\section*{Defect-tail exponent from geometrically similar combs}

\subsection*{Statement}

Two interdigitated combs of straight parallel lines have equal area $A$, spacings $s_1\neq s_2$ and the same width-to-spacing ratio $r=w_1/s_1=w_2/s_2$. Their yields against shorts are $Y_1$ and $Y_2$, and the fault means are defined by $m_i=-\ln Y_i$. If the density of extra-material defects falls with diameter $x$ as $x^{-p}$, with $p>1$, from the smaller spacing upward, then
\begin{equation}
\frac{m_1}{m_2}=\left(\frac{s_2}{s_1}\right)^{p-1},
\label{eq:ratio}
\end{equation}
and therefore
\begin{equation}
p=1+\frac{\ln(m_1/m_2)}{\ln(s_2/s_1)} .
\label{eq:p}
\end{equation}
Neither the area, nor the ratio $r$, nor the defect density has to be known.

\subsection*{Premises}

\begin{enumerate}
\item Defects are conducting discs of diameter $x$. Their centres and diameters form a Poisson process, uniform in position, and the same process acts on both combs. The mean number of defects per unit area with diameter between $x$ and $x+dx$ is $D(x)\,dx$.
\item For $x\ge x_0$ the size density is a pure power law,
\begin{equation}
D(x)=K\,x^{-p},\qquad p>1,
\label{eq:D}
\end{equation}
where $x_0$ does not exceed the smaller of $s_1$ and $s_2$. Below $x_0$ the form of $D$ is left open.
\item Adjacent lines belong to different nets. A comb fails if at least one single defect touches two adjacent lines. Shorts formed jointly by several defects, and all other failures, are left out of the model.
\item Each comb is treated as a piece of area $A$ cut from an unbounded periodic pattern, so that effects of its border are left out.
\end{enumerate}

\subsection*{Proof}

\textbf{Step 1: the fraction of fatal positions.} Consider a comb with line width $w=rs$, spacing $s$ and pitch $w+s=(1+r)s$. Let $c$ be the coordinate of a defect centre across the lines, and let one gap extend from $0$ to $s$. The disc covers the interval from $c-x/2$ to $c+x/2$. It touches both lines beside this gap if $c-x/2\le 0$ and $c+x/2\ge s$, that is, if
\begin{equation}
s-\frac{x}{2}\le c\le\frac{x}{2} .
\end{equation}
This band is empty for $x<s$ and has width $x-s$ for $x\ge s$. One such band belongs to each gap, and the bands repeat with the pitch. They stay separate until $x-s$ equals the pitch, which happens at $x=2s+w=(2+r)s$. From there on they cover every position. The fatal fraction of the area is thus a function of $u=x/s$ and $r$ alone:
\begin{equation}
\theta(u)=\left\{
\begin{array}{ll}
0, & u<1,\\[2pt]
\displaystyle\frac{u-1}{1+r}, & 1\le u\le 2+r,\\[6pt]
1, & u>2+r .
\end{array}\right.
\label{eq:theta}
\end{equation}
This is where geometric similarity enters: two combs with the same $r$ share the same function $\theta$.

\textbf{Step 2: from yield to fault mean.} For diameters between $x$ and $x+dx$, the fatal positions occupy the area $A\,\theta(x/s)$. The number of points of a Poisson process that fall in a given set is Poisson distributed, with a mean equal to the integral of the intensity over that set. The number of fatal defects on the comb is therefore Poisson distributed with mean
\begin{equation}
m=A\int_0^\infty \theta\!\left(\frac{x}{s}\right)D(x)\,dx .
\label{eq:m}
\end{equation}
The comb is good if this number is zero, which has probability $Y=e^{-m}$. Hence $m=-\ln Y$, as in the statement.

\textbf{Step 3: scaling out the spacing.} Since $\theta$ vanishes for $x<s$, the integral in (\ref{eq:m}) starts at $x=s\ge x_0$, where (\ref{eq:D}) holds. Substitute $x=su$, so that $dx=s\,du$ and $x^{-p}=s^{-p}u^{-p}$:
\begin{equation}
m=A\,K\,s^{1-p}J,\qquad
J=\int_1^\infty\theta(u)\,u^{-p}\,du .
\label{eq:scaled}
\end{equation}
The integral $J$ is finite because $\theta\le 1$ and $p>1$, and it is positive because $\theta>0$ for $u>1$. It depends on $p$ and $r$, but not on $s$.

\textbf{Step 4: the ratio and its inversion.} Write (\ref{eq:scaled}) for both combs and divide. The factors $A$, $K$ and $J$ are common to both and cancel:
\begin{equation}
\frac{m_1}{m_2}=\frac{s_1^{1-p}}{s_2^{1-p}}
=\left(\frac{s_2}{s_1}\right)^{p-1}.
\end{equation}
This is (\ref{eq:ratio}). Both sides are positive, so logarithms may be taken:
\begin{equation}
\ln\frac{m_1}{m_2}=(p-1)\ln\frac{s_2}{s_1}.
\end{equation}
Because $s_1\ne s_2$, the logarithm on the right is not zero. Division by it gives (\ref{eq:p}), which completes the proof.

\subsection*{The defect density behind the fault mean}

The exponent follows without $J$, but the density of defects does not. Integrate $J$ by parts, using $-u^{1-p}/(p-1)$ as the antiderivative of $u^{-p}$. The boundary terms vanish, since $\theta(1)=0$ and $u^{1-p}\to0$ as $u\to\infty$. The slope of $\theta$ is $1/(1+r)$ between $1$ and $2+r$ and zero beyond. Hence
\begin{equation}
(p-1)J=\eta,\qquad
\eta=\frac{1}{1+r}\int_1^{2+r}u^{1-p}\,du .
\label{eq:eta}
\end{equation}
For $p\ne2$ the integral gives
\begin{equation}
\eta=\frac{1-(2+r)^{2-p}}{(1+r)(p-2)},
\label{eq:etaclosed}
\end{equation}
and for $p=2$ it gives $\eta=\ln(2+r)/(1+r)$.

The number of defects per unit area that are larger than the spacing is
\begin{equation}
n(s)=\int_s^\infty Kx^{-p}\,dx=\frac{K\,s^{1-p}}{p-1}.
\label{eq:n}
\end{equation}
Insert (\ref{eq:eta}) and (\ref{eq:n}) into (\ref{eq:scaled}):
\begin{equation}
m=A\,n(s)\,\eta .
\label{eq:mn}
\end{equation}
Thus $\eta$ is the probability that a defect larger than the spacing causes a short. It is the same for all combs of equal $r$.

\subsection*{Unequal areas or unequal ratios}

If the combs have areas $A_1,A_2$ and ratios $r_1,r_2$, division of (\ref{eq:mn}) for the two combs gives
\begin{equation}
\frac{m_1}{m_2}=\frac{A_1}{A_2}\,
\frac{\eta(p,r_1)}{\eta(p,r_2)}
\left(\frac{s_2}{s_1}\right)^{p-1}.
\label{eq:general}
\end{equation}
Unequal areas are handled by replacing each $m_i$ in (\ref{eq:p}) by $m_i/A_i$. Unequal ratios leave a factor that itself contains $p$.

The direction of the resulting error can be read from (\ref{eq:eta}). There $\eta$ is the average of the decreasing function $u^{1-p}$ over an interval that starts at $1$ and has length $1+r$. A larger $r$ extends the interval toward smaller values, so $\eta$ decreases with $r$. Take two combs of equal area and equal line width, with $s_2>s_1$. Then $r_1>r_2$ and $\eta(p,r_1)<\eta(p,r_2)$, and the ratio $m_1/m_2$ is smaller than $(s_2/s_1)^{p-1}$. Formula (\ref{eq:p}), applied to such a pair, returns too small an exponent.

Applying (\ref{eq:p}) to combs of equal line width instead of equal ratio gives the lower curve in the figure, which shows the returned exponent against the true one for equal areas, spacings of 2 and 5 $\mu\mathrm{m}$ and a common line width of 2 $\mu\mathrm{m}$. Geometrically similar combs with the same spacings return the true exponent, and the shortfall of the other pair grows with $p$ over the range shown.

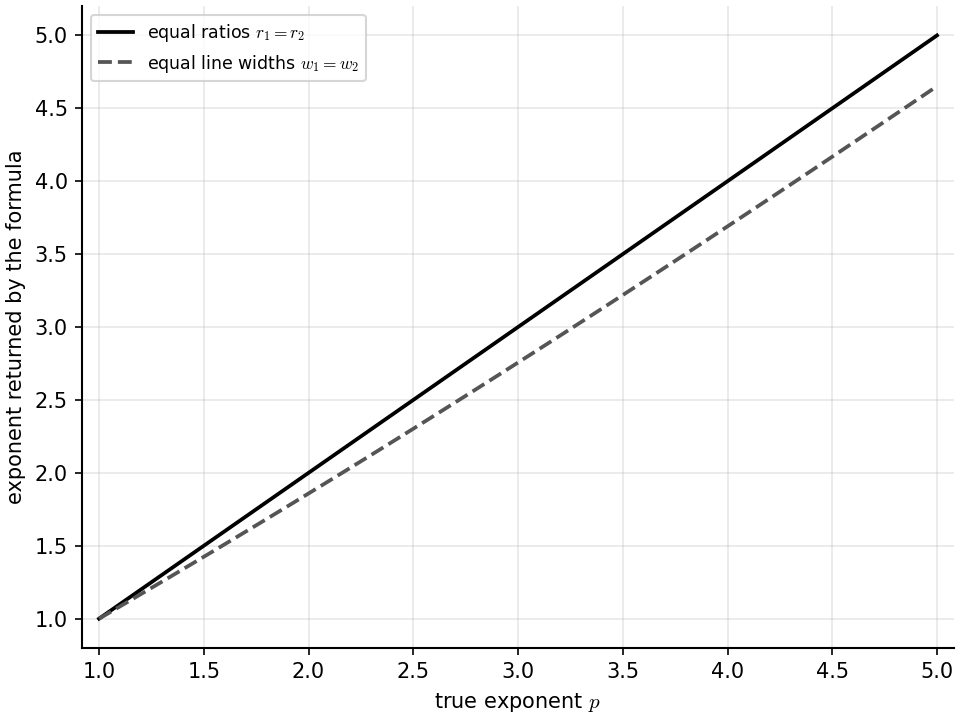

\subsection*{Sampling error of the exponent}

Let $N$ combs of each kind be tested, all on disjoint areas, and let $\hat Y_i$ be the fraction of good ones. The Poisson premise makes the outcomes independent, so $\hat Y_i$ has the binomial variance $Y_i(1-Y_i)/N$. With $m_i=-\ln Y_i$,
\begin{equation}
\frac{d\ln m_i}{dY_i}=\frac{1}{Y_i\ln Y_i}=-\frac{1}{Y_i\,m_i}.
\end{equation}
To first order in the deviations $\hat Y_i-Y_i$, the variance of $\ln\hat m_i$ is the square of this slope times the binomial variance, that is, $(1-Y_i)/(N\,Y_i\,m_i^2)$. The two contributions are independent and add, and (\ref{eq:p}) divides their sum by the square of $\ln(s_2/s_1)$. The standard error of the estimated exponent is therefore, to this order,
\begin{equation}
\sigma_p=\frac{1}{|\ln(s_2/s_1)|}
\sqrt{\frac{1-Y_1}{N\,Y_1m_1^2}+\frac{1-Y_2}{N\,Y_2m_2^2}} .
\label{eq:se}
\end{equation}
For a numerical value, the observed fractions are put in place of $Y_1$ and $Y_2$.

\subsection*{Numerical illustration: redistribution-layer combs}

Consider a model redistribution layer with combs of spacing $s_1=2\,\mu\mathrm{m}$ and $s_2=5\,\mu\mathrm{m}$. In both, the line width equals the spacing, so $r=1$, and each comb has the area $A=0.5\,\mathrm{cm}^2$. The power law is taken to hold from $s_1$ upward. The test readings are invented for this example: of $N=2000$ combs of each kind, 1480 are free of shorts at the smaller spacing and 1900 at the larger.

The yields are $Y_1=0.740$ and $Y_2=0.950$, which give the fault means
\begin{equation}
m_1=-\ln Y_1=0.301,\qquad m_2=-\ln Y_2=0.0513.
\end{equation}
Their ratio is $m_1/m_2=5.87$, and (\ref{eq:p}) yields
\begin{equation}
p=1+\frac{\ln(m_1/m_2)}{\ln(s_2/s_1)}
=1+\frac{1.77}{0.916}=2.93.
\end{equation}
Equation (\ref{eq:se}) gives the standard error $\sigma_p=0.12$.

With this exponent, (\ref{eq:etaclosed}) gives $\eta=0.344$. From (\ref{eq:mn}), the density of defects larger than $s_1$ is
\begin{equation}
n(s_1)=\frac{m_1}{A\,\eta}=1.75\ \mathrm{cm}^{-2},
\end{equation}
and the density of defects larger than $s_2$ is $n(s_2)=m_2/(A\,\eta)=0.298\ \mathrm{cm}^{-2}$. The model layer thus has a defect tail with exponent $p=2.93\pm0.12$, where the interval is one standard error to either side.